# Turbidity of a fluid and Rayleigh scattering by a gas

The turbidity $\tau$ of a transparent fluid is the power scattered per unit volume divided by the incident intensity. A thin layer of thickness $dz$ removes the fraction $\tau\,dz$ of a beam, so the unscattered intensity falls as $e^{-\tau z}$.

## Conventions

Units are SI. The fluid is in equilibrium at temperature $T$, pressure $p$ and number density $\rho$. Its isothermal compressibility $\kappa_T=\rho^{-1}(\partial\rho/\partial p)_T$ is finite and positive. It is nonmagnetic, and its relative permittivity $\varepsilon=n^2$ at the frequency of the light is real.

The light has angular frequency $\omega$, **vacuum** wavelength $\lambda$ and vacuum wave number $k=\omega/c=2\pi/\lambda$. Fields are complex amplitudes multiplying $e^{-i\omega t}$. Molecular motion is taken to be slow compared with the optical oscillation. All scattered light is counted, whatever its frequency shift, and $k$ is given its incident value throughout.

The incident wave has amplitude $E_0$ and real unit polarization vector $\mathbf e$. The scattered wave travels along the unit vector $\mathbf s$ with polarization $\mathbf e'$, and $w=\mathbf e\cdot\mathbf e'$. The scattering vector $\mathbf q$ is the scattered wave vector minus the incident one. The ratio $R(\mathbf e,\mathbf e')$ is the scattered power per unit volume, solid angle and incident intensity, so $\tau=\int d\Omega\sum_{\mathbf e'}R$.

The two choices of $\mathbf e'$ and the vector $\mathbf s$ form an orthonormal basis. Hence $\sum_{\mathbf e'}w^2=1-(\mathbf e\cdot\mathbf s)^2$, and

$$\int d\Omega\sum_{\mathbf e'}w^2=2\pi\int_{-1}^{1}(1-x^2)\,dx=\frac{8\pi}{3}.\tag{1}$$

The molecules are linear, with unit axis vector $\mathbf u$. A field $\mathbf E$ induces the dipole $\mathbf d=4\pi\varepsilon_0\,\mathsf A\cdot\mathbf E$, where the tensor $\mathsf A$ has the dimension of a volume. With principal values $a_\parallel$ along the axis and $a_\perp$ across it,

$$\mathsf A=a\,\mathsf 1+\gamma\,\mathsf Q,\qquad \mathsf Q=\mathbf u\mathbf u-\tfrac13\mathsf 1,\qquad a=\frac{a_\parallel+2a_\perp}{3},\qquad\gamma=a_\parallel-a_\perp.\tag{2}$$

An overline denotes the average over uniformly distributed $\mathbf u$. Isotropy fixes the form of the following moments, and $|\mathbf u|=1$ fixes their coefficients:

$$\overline{u_iu_j}=\frac{\delta_{ij}}{3},\qquad\overline{u_iu_ju_ku_l}=\frac{\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}}{15}.\tag{3}$$

The depolarization ratio $\delta$, written without indices, refers to **unpolarized** incident light. The beam runs along $z$ and is observed along $x$, and $\delta$ is the $z$-polarized scattered intensity divided by the $y$-polarized one.

The first result to be derived is the Einstein–Smoluchowski turbidity due to density fluctuations,

$$\tau_\rho=\frac{8\pi^3}{3\lambda^4}\left(\rho\frac{\partial\varepsilon}{\partial\rho}\right)_T^2k_BT\,\kappa_T.\tag{4}$$

The second is the Rayleigh turbidity of an ideal gas, to leading order in $n-1$, with the King factor $F_K$:

$$\tau=\frac{32\pi^3(n-1)^2}{3\lambda^4\rho}\,F_K,\qquad F_K=\frac{6+3\delta}{6-7\delta}.\tag{5}$$

## Route A: thermal fluctuations of a continuum

### A1. The wave scattered by an uneven permittivity

Write the local permittivity tensor as $\varepsilon\mathsf 1+\tilde{\boldsymbol\varepsilon}(\mathbf r)$, where the fluctuation has zero mean. Maxwell's equations give

$$\nabla\times\nabla\times\mathbf E-n^2k^2\mathbf E=k^2\,\tilde{\boldsymbol\varepsilon}\cdot\mathbf E.$$

In the first Born approximation the field on the right is the incident wave. For any field $X$ in the scattering volume $V$, define $X_{\mathbf q}=\int_VX\,e^{-i\mathbf q\cdot\mathbf r}d^3r$. Far from $V$, the outgoing Green function is $e^{inkr}/4\pi r$ times the projector transverse to $\mathbf s$, so

$$\mathbf e'\cdot\mathbf E_s=\frac{k^2E_0\,e^{inkr}}{4\pi r}\;\mathbf e'\cdot\tilde{\boldsymbol\varepsilon}_{\mathbf q}\cdot\mathbf e.$$

> **Predict.** The intensity of a plane wave in the medium is $\tfrac12n\varepsilon_0c|E|^2$. Does a factor of $n$ survive in the prefactor of $R$?

It cancels, because the incident and scattered waves travel in the same medium. With angle brackets for the thermal average,

$$R=\frac{k^4}{16\pi^2V}\left\langle\left|\mathbf e'\cdot\tilde{\boldsymbol\varepsilon}_{\mathbf q}\cdot\mathbf e\right|^2\right\rangle.\tag{6}$$

Each scattering direction thus selects one Fourier component of the fluctuation.

### A2. The size of one Fourier component

By Einstein's fluctuation principle, a fluctuation that costs free energy $\Delta\mathcal F$ at fixed temperature has probability proportional to $e^{-\Delta\mathcal F/k_BT}$. Let a real field $X$ have a local quadratic cost with stiffness $K$. In a periodic box, Parseval's theorem gives

$$\Delta\mathcal F=\frac K2\int_VX^2\,d^3r=\frac{K}{2V}\sum_{\mathbf q}|X_{\mathbf q}|^2.$$

> **Predict.** Use equipartition to find $\langle|X_{\mathbf q}|^2\rangle$ for $\mathbf q\ne0$. Are $X_{\mathbf q}$ and $X_{-\mathbf q}$ independent?

They are complex conjugates, because $X$ is real. Writing $X_{\mathbf q}=x+iy$, the pair together costs $(K/V)(x^2+y^2)$. Each of the two squares carries the mean energy $k_BT/2$, so

$$\langle|X_{\mathbf q}|^2\rangle=\frac{Vk_BT}{K}.\tag{7}$$

Now let $X$ be the density fluctuation $\tilde\rho$, and let the free energy per volume be a local function $f(\rho,T)$. The term of its expansion linear in $\tilde\rho$ integrates to zero, since the total number of molecules is fixed. The quadratic term has $K=\partial^2f/\partial\rho^2=(\partial\mu/\partial\rho)_T$, where $\mu$ is the chemical potential. The Gibbs–Duhem relation at fixed temperature, $dp=\rho\,d\mu$, turns this into $K=1/(\rho^2\kappa_T)$. Therefore

$$\langle|\tilde\rho_{\mathbf q}|^2\rangle=V\rho^2k_BT\,\kappa_T.\tag{8}$$

The mean square fluctuation is set by the static response of the density to pressure.

### A3. From density to turbidity

Take the isotropic part of the permittivity to be fixed by the local density, with no contribution from temperature fluctuations at fixed density. Then $\tilde{\boldsymbol\varepsilon}=(\partial\varepsilon/\partial\rho)_T\,\tilde\rho\,\mathsf 1$, and (6) and (8) give

$$R_\rho=\frac{k^4}{16\pi^2}\left(\rho\frac{\partial\varepsilon}{\partial\rho}\right)_T^2k_BT\,\kappa_T\,w^2.\tag{9}$$

> **Predict.** Equation (8) contains no $q$. What numerical factor results from summing (9) over polarizations and directions?

All the angular dependence lies in $w^2$, so (1) applies. The prefactor becomes

$$\frac{k^4}{16\pi^2}\cdot\frac{8\pi}{3}=\frac{k^4}{6\pi}=\frac{8\pi^3}{3\lambda^4},$$

which establishes (4).

### A4. The ideal gas

For $p=\rho k_BT$ the compressibility is $1/p$, so $k_BT\kappa_T=1/\rho$. To first order in $\rho a$, the polarization per volume is $\rho$ times the mean dipole induced by the macroscopic field, so $\varepsilon=1+4\pi\rho a$. It follows that

$$\rho\frac{\partial\varepsilon}{\partial\rho}=n^2-1=2(n-1)\left[1+\frac{n-1}{2}\right].$$

To leading order in $n-1$, equation (4) becomes

$$\tau_\rho=\frac{32\pi^3(n-1)^2}{3\lambda^4\rho}.\tag{10}$$

> **Predict.** The density stands in the denominator of (10). Does compressing the gas make it clearer?

It makes it more turbid. Since $n-1=2\pi\rho a$ at this order, (10) equals $(8\pi/3)k^4\rho a^2$, which is proportional to $\rho$.

### A5. Fluctuations of orientation

Treat the ideal gas as an ideal mixture whose species are labelled by $\mathbf u$. Let the local density of species $\mathbf u$ be its equilibrium value times $1+\phi(\mathbf r,\mathbf u)$. The entropy of mixing gives the free energy density $\rho k_BT\,\overline{(1+\phi)\ln(1+\phi)}$, apart from terms whose integral is fixed by the number of molecules. Expanding to second order in $\phi$, and adding up the molecular polarizabilities, gives

$$\Delta\mathcal F=\frac{\rho k_BT}{2}\int_V\overline{\phi^2}\,d^3r,\qquad\tilde{\boldsymbol\varepsilon}=4\pi\rho\,\overline{\phi\,\mathsf A}.$$

> **Predict.** Expand $\phi$ in spherical harmonics of $\mathbf u$. Which degrees scatter light, and how many fields do they contain?

By (2), $\mathsf A$ consists of harmonics of degrees 0 and 2, so all other degrees drop out of $\tilde{\boldsymbol\varepsilon}$. Degree 0 is the density fluctuation already treated, and degree 2 supplies five further fields. Orthogonality removes the cross terms from $\Delta\mathcal F$, so the six fields are independent and their intensities add.

Choose five real symmetric traceless tensors $\mathsf M_m$ with $\mathsf M_m:\mathsf M_l=\delta_{ml}$, where the colon contracts both indices. Write the degree-2 part of $\phi$ as $\sum_mb_m(\mathbf r)\,\mathsf M_m:\mathsf Q$. Equation (3) gives $\overline{(\mathsf M_m:\mathsf Q)\,\mathsf Q}=\tfrac2{15}\mathsf M_m$, so this part has

$$\Delta\mathcal F=\frac{\rho k_BT}{15}\sum_m\int_Vb_m^2\,d^3r,\qquad\tilde{\boldsymbol\varepsilon}=\frac{8\pi\rho\gamma}{15}\sum_mb_m\mathsf M_m.$$

The stiffness is $K=2\rho k_BT/15$, and (7) gives $\langle|b_{m,\mathbf q}|^2\rangle=\frac{15}{2\rho}\,V$.

Equation (6) now calls for $\sum_m(\mathbf e'\cdot\mathsf M_m\cdot\mathbf e)^2$. The $\mathsf M_m$ are an orthonormal basis, so this sum is the squared norm of the symmetric traceless part of $\mathbf e'\mathbf e$. That norm is $\tfrac12(1+w^2)-\tfrac13w^2=\tfrac16(3+w^2)$. The orientational contribution is therefore

$$R_\gamma=\frac{k^4}{16\pi^2}\left(\frac{8\pi\rho\gamma}{15}\right)^2\frac{15}{2\rho}\,\frac{3+w^2}{6}=k^4\rho\gamma^2\,\frac{3+w^2}{45}.$$

Adding (9), evaluated for the ideal gas, gives

$$R=k^4\rho\left[a^2w^2+\gamma^2\,\frac{3+w^2}{45}\right].\tag{11}$$

### A6. The King factor

Summed over two polarizations and all directions, $3+w^2$ gives $24\pi+8\pi/3=80\pi/3$. Thus

$$\tau=\frac{8\pi}{3}k^4\rho\,a^2\left(1+\frac{2\gamma^2}{9a^2}\right).\tag{12}$$

> **Predict.** Unpolarized light along $z$ is an equal incoherent mixture of $\mathbf e=\hat{\mathbf x}$ and $\mathbf e=\hat{\mathbf y}$. Use (11) to find $\delta$.

For $\mathbf e'=\hat{\mathbf z}$ both incident polarizations have $w=0$, and the two brackets sum to $6\gamma^2/45$. For $\mathbf e'=\hat{\mathbf y}$ one has $w=0$ and the other $w=1$, and the sum is $a^2+7\gamma^2/45$. Hence

$$\delta=\frac{6\gamma^2}{45a^2+7\gamma^2},\qquad\frac{\gamma^2}{a^2}=\frac{45\delta}{6-7\delta}.\tag{13}$$

The last factor of (12) becomes $1+10\delta/(6-7\delta)=(6+3\delta)/(6-7\delta)$. Together with (10), this establishes (5).

## Route B: radiating molecules in the grand canonical ensemble

### B1. The power radiated by one molecule

Place point molecules in vacuum and let each be driven by the incident wave, with the fields of the other molecules left out. By Larmor's formula, a dipole of amplitude $\mathbf d$ radiates the mean power $\omega^4|\mathbf d|^2/(12\pi\varepsilon_0c^3)$. Dividing by the incident intensity $\tfrac12\varepsilon_0cE_0^2$ gives the cross section $(8\pi/3)k^4|\mathsf A\cdot\mathbf e|^2$.

> **Predict.** On average, does an anisotropic molecule scatter more or less than an isotropic one with the same $a$?

It scatters more, because a mean square exceeds the square of the mean. If $\mathbf u$ makes the angle $\beta$ with $\mathbf e$, then $|\mathsf A\cdot\mathbf e|^2=a_\parallel^2\cos^2\beta+a_\perp^2\sin^2\beta$. With $\overline{\cos^2\beta}=1/3$, $a_\parallel=a+2\gamma/3$ and $a_\perp=a-\gamma/3$, the mean cross section is

$$\sigma=\frac{8\pi}{3}k^4\,\frac{a_\parallel^2+2a_\perp^2}{3}=\frac{8\pi}{3}k^4\left(a^2+\frac29\gamma^2\right).\tag{14}$$

> **Predict.** Suppose the molecule is a free quantum rotor with few thermally occupied levels. Does (14) change?

It stays the same. A transition from the rotational state $|i\rangle$ to $|f\rangle$ has the weight $|\langle f|t|i\rangle|^2$, where $t=\mathbf e'\cdot\mathsf A\cdot\mathbf e$. All final states are counted with the same $k$, so completeness gives

$$\sum_f|\langle f|t|i\rangle|^2=\langle i|t^2|i\rangle.$$

A thermal ensemble populates the sublevels of each rotational level equally. By the addition theorem for spherical harmonics, $\mathbf u$ is then uniformly distributed, and the thermal average is $\overline{t^2}$. The cross section (14) therefore includes the rotational Raman lines along with the unshifted line.

### B2. Interference between molecules

The far fields of dipoles at positions $\mathbf r_j$ add up to

$$\mathbf e'\cdot\mathbf E_s=k^2E_0\,\frac{e^{ikr}}{r}\sum_jt_j\,e^{-i\mathbf q\cdot\mathbf r_j}.$$

The mean of this sum is the wave radiated by a uniform medium, which belongs to the refracted beam and is treated in B4. The scattered light is the remainder, so $R$ is $k^4/V$ times the variance of the sum.

Take the orientations to be independent of one another and of the positions. Write the density of distinct pairs at separation $\mathbf r$ as $\rho^2[1+h(r)]$. Let $h$ decay over a length $\xi$ that is small compared with both $1/k$ and the size of $V$.

> **Predict.** Split the squared sum into terms with $j=l$ and terms with $j\ne l$. Which of them contain $\gamma$?

The terms with $j=l$ do, and they give $\rho V\,\overline{t^2}$. In a term with $j\ne l$ the two orientations are averaged separately, and each gives $\overline t=aw$, since $\overline{\mathsf Q}=0$. The 1 in $1+h$ reproduces the squared mean and cancels from the variance. In the part containing $h$, the condition $k\xi\ll1$ allows $e^{-i\mathbf q\cdot\mathbf r}$ to be replaced by 1. Thus

$$R=k^4\rho\left[\overline{t^2}+a^2w^2(S_0-1)\right],\qquad S_0=1+\rho\int h\,d^3r.\tag{15}$$

Summed over polarizations and directions, the first term is the power radiated by separate molecules, $\rho\sigma$. The second term is summed with (1), and the total is

$$\tau=\frac{8\pi}{3}k^4\rho\left(a^2S_0+\frac29\gamma^2\right).\tag{16}$$

### B3. Counting molecules in an open volume

Let $N$ be the number of molecules in $V$, with $\langle N\rangle=\rho V$. Integrating the pair density over both positions counts the ordered pairs:

$$\langle N(N-1)\rangle=\langle N\rangle^2+\langle N\rangle\,\rho\int h\,d^3r.$$

Rearranging gives $S_0=(\langle N^2\rangle-\langle N\rangle^2)/\langle N\rangle$.

> **Predict.** The grand partition function is $\Xi=\sum_NZ_Ne^{N\mu/k_BT}$, where $Z_N$ is the canonical one. Which derivative of $\ln\Xi$ gives the variance of $N$?

The second derivative with respect to $\mu$ does. Each application of $k_BT\,\partial/\partial\mu$ to $\Xi$ brings down a factor $N$, so

$$\langle N\rangle=k_BT\frac{\partial\ln\Xi}{\partial\mu},\qquad\langle N^2\rangle-\langle N\rangle^2=(k_BT)^2\frac{\partial^2\ln\Xi}{\partial\mu^2}=Vk_BT\left(\frac{\partial\rho}{\partial\mu}\right)_T.$$

For a macroscopic volume $pV=k_BT\ln\Xi$, so the first relation reads $(\partial p/\partial\mu)_T=\rho$. The chain rule then gives $(\partial\rho/\partial\mu)_T=\rho^2\kappa_T$, and

$$S_0=\rho k_BT\,\kappa_T.\tag{17}$$

For an ideal gas $Z_N=Z_1^N/N!$. The number $N$ then has a Poisson distribution, $S_0=1$, and (16) reduces to $\tau=\rho\sigma$.

### B4. The refractive index from the mean wave

Consider a layer at $z=0$ of thickness $\Delta z\ll1/k$, normal to the beam. Its mean dipole per volume is $P=4\pi\varepsilon_0\rho aE_0$, so it carries the surface current $J=-i\omega P\,\Delta z$. The jump condition on the magnetic field makes such a sheet radiate a plane wave of amplitude $-J/(2\varepsilon_0c)$ to each side. Behind the layer the mean field is

$$E_0e^{ikz}\left(1+2\pi ik\rho a\,\Delta z\right).$$

> **Predict.** The added wave is a quarter period out of phase with the incident one. What does it change, to first order in $\Delta z$?

It changes the phase. A layer of index $n$ close to 1 multiplies the wave by $1+i(n-1)k\,\Delta z$ at this order. Comparison gives, to first order in $\rho a$,

$$n-1=2\pi\rho a,\qquad\rho\frac{\partial\varepsilon}{\partial\rho}=4\pi\rho a.\tag{18}$$

With (17) and (18), the first term of (16) becomes

$$\frac{8\pi}{3}k^4\rho^2a^2k_BT\kappa_T=\frac{k^4}{6\pi}(4\pi\rho a)^2k_BT\kappa_T=\frac{8\pi^3}{3\lambda^4}\left(\rho\frac{\partial\varepsilon}{\partial\rho}\right)_T^2k_BT\kappa_T,$$

which is (4). Setting $S_0=1$ and $a=(n-1)/2\pi\rho$ in the same term gives $32\pi^3(n-1)^2/(3\lambda^4\rho)$.

### B5. Depolarization from the tensor components

For the geometry that defines $\delta$, the amplitude $t$ is a Cartesian component of $\mathsf A$. Equations (2) and (3) give

$$\overline{A_{zx}^2}=\overline{A_{zy}^2}=\overline{A_{yx}^2}=\frac{\gamma^2}{15},\qquad\overline{A_{yy}^2}=a^2+\gamma^2\left(\frac15-\frac19\right)=a^2+\frac{4\gamma^2}{45}.$$

The interference term of (15) adds $a^2(S_0-1)$ to the $yy$ component and vanishes for the other three, which have $w=0$. Therefore

$$\delta=\frac{2\gamma^2/15}{a^2S_0+4\gamma^2/45+\gamma^2/15}=\frac{6\gamma^2}{45a^2S_0+7\gamma^2}.\tag{19}$$

> **Predict.** Does the form of the King factor survive when $S_0\ne1$?

It does, because (16) and (19) contain $a$ and $S_0$ in the same combination $a^2S_0$. Equation (19) gives $\gamma^2/(a^2S_0)=45\delta/(6-7\delta)$, and (16) becomes

$$\tau=\tau_\rho\left(1+\frac{2\gamma^2}{9a^2S_0}\right)=\tau_\rho\,\frac{6+3\delta}{6-7\delta}.\tag{20}$$

Here $\delta$ is the depolarization ratio of the fluid at its actual density. For the ideal gas, (20) is (5).

## What each route assumes

Both routes assume thermal equilibrium, an isotropic fluid, a linear response without absorption, and single scattering within the volume $V$. Both count all scattered light at the incident value of $k$. They share the geometric identities (1) and (3), and neither uses a result of the other.

| Ingredient | Route A | Route B |
|---|---|---|
| Scatterer | Continuum with a local permittivity | Point dipoles with a fixed tensor $\mathsf A$ |
| Driving field | Wave in the mean medium | Incident wave in vacuum |
| Statistics | Free energy quadratic in the fluctuations | Grand canonical moments, with no Gaussian premise |
| Length scales | Local free energy, with many molecules per fluctuation wavelength | Correlation length $\xi\ll1/k$ |
| Permittivity | Isotropic part fixed by the local density | Derived to first order in $\rho a$ |
| Orientations | Ideal mixture of classical rotors | Uncorrelated classical or quantum rotors |

Route A establishes (4) without a restriction on $n-1$, because $\partial\varepsilon/\partial\rho$ enters as a property of the medium. Its King factor rests on the further premise of a dilute ideal gas of classical rotors.

Route B establishes (4) to leading order in $\rho a$. Within that limit its King factor holds for any $S_0$, provided the orientations are uncorrelated and $k\xi\ll1$. The premises of both routes hold together for a dilute ideal gas of classical rotors with many molecules per cubic wavelength, and there both give (5).

## A hydrogen-like model gas in the ultraviolet

Take an ideal gas of homonuclear diatomic molecules, as a model of H₂, at 1 bar and 300 K. Its number density is 2.41 × 10¹⁹ cm⁻³. Give the molecules the single-resonance polarizability

$$a(\lambda)=\frac{a_s}{1-\lambda_r^2/\lambda^2},\qquad\lambda>\lambda_r.$$

The assumed parameters are a static value $a_s$ of 0.8 Å³, a resonance wavelength $\lambda_r$ of 90 nm, and a ratio $\gamma/a$ of 0.4 at every wavelength. The numbers that follow are those of this model, not of real hydrogen.

Equation (13) gives a depolarization ratio of 0.0208, and the King factor is 1.036. Equations (18) and (5) then give the following values, with $\sigma=\tau/\rho$.

| $\lambda$ (nm) | $a$ (Å³) | $n-1$ | $\sigma$ (cm²) | $1/\tau$ (km) |
|---|---|---|---|---|
| 180 | 1.07 | 1.62 × 10⁻⁴ | 1.47 × 10⁻²⁵ | 2.83 |
| 250 | 0.919 | 1.39 × 10⁻⁴ | 2.92 × 10⁻²⁶ | 14.2 |
| 360 | 0.853 | 1.29 × 10⁻⁴ | 5.86 × 10⁻²⁷ | 70.7 |

> **Predict.** The first wavelength is half the last. Is the ratio of their turbidities $2^4$?

The ratio is larger, 25, because $a$ grows toward the resonance. Differentiating $\tau\propto a^2/\lambda^4$ gives

$$\frac{d\ln\tau}{d\ln\lambda}=-\frac{4}{1-\lambda_r^2/\lambda^2},$$

so at 180 nm the turbidity falls locally as the inverse power 5.33 of the wavelength.

The plot below shows the turbidity (5) of the model gas at 300 K and 2.41 × 10¹⁹ cm⁻³ on logarithmic axes, together with the straight $\lambda^{-4}$ line obtained by holding $a$ at its static value $a_s$. The two nearly coincide at long wavelengths, but the full result steepens and rises above the line as $\lambda$ approaches the resonance at 90 nm. Their ratio is $(1-\lambda_r^2/\lambda^2)^{-2}$, which is 1.78 at 180 nm.

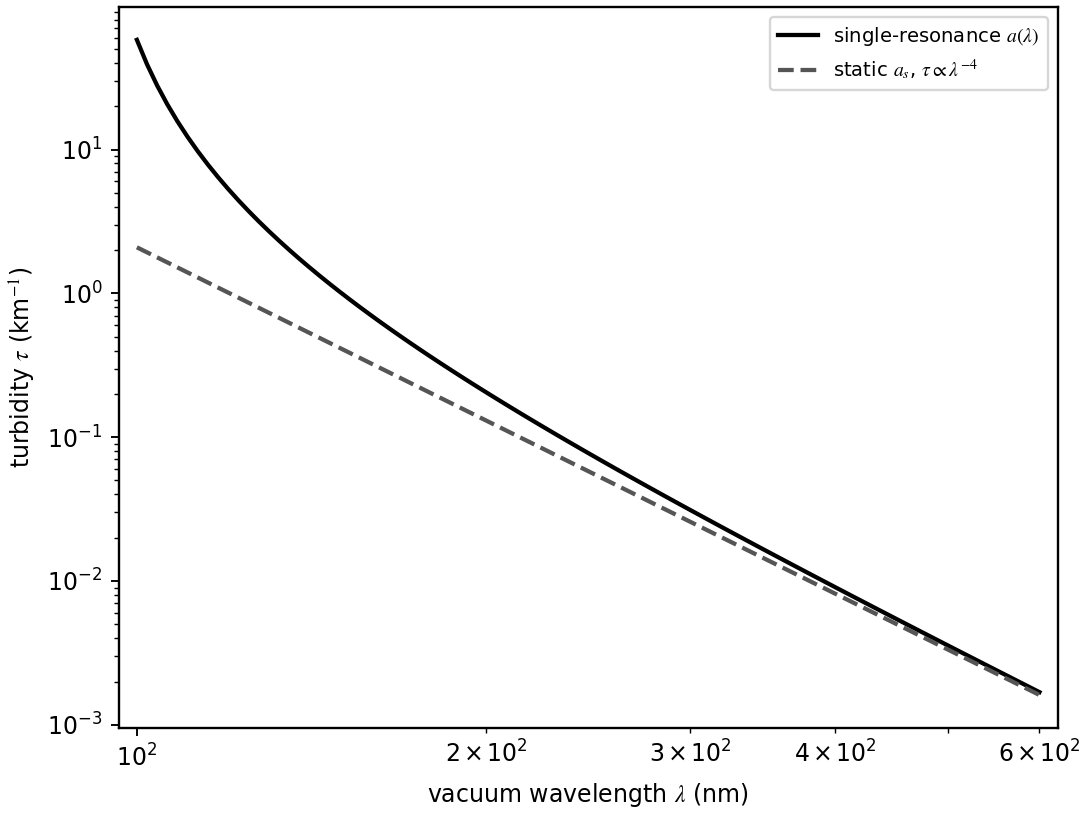

The premises on density can be checked at this wavelength. Route B needs $\rho a\ll1$, and $\rho a$ is 2.58 × 10⁻⁵. Route A needs many molecules per fluctuation wavelength. The shortest such wavelength is $\lambda/2n$, selected in backscattering, and a cube of that side holds 1.76 × 10⁴ molecules on average.

> **Predict.** At the same density and temperature, let the equation of state be $p=\rho k_BT(1+B\rho)$ with $B>0$. Which term of (16) changes, and in which direction?

The density term decreases, because the gas is harder to compress. Equation (17) gives $S_0=1/(1+2B\rho)$. For an assumed $B$ of 25 Å³ per molecule, the density term falls by 0.121 percent, while the orientational term keeps its value.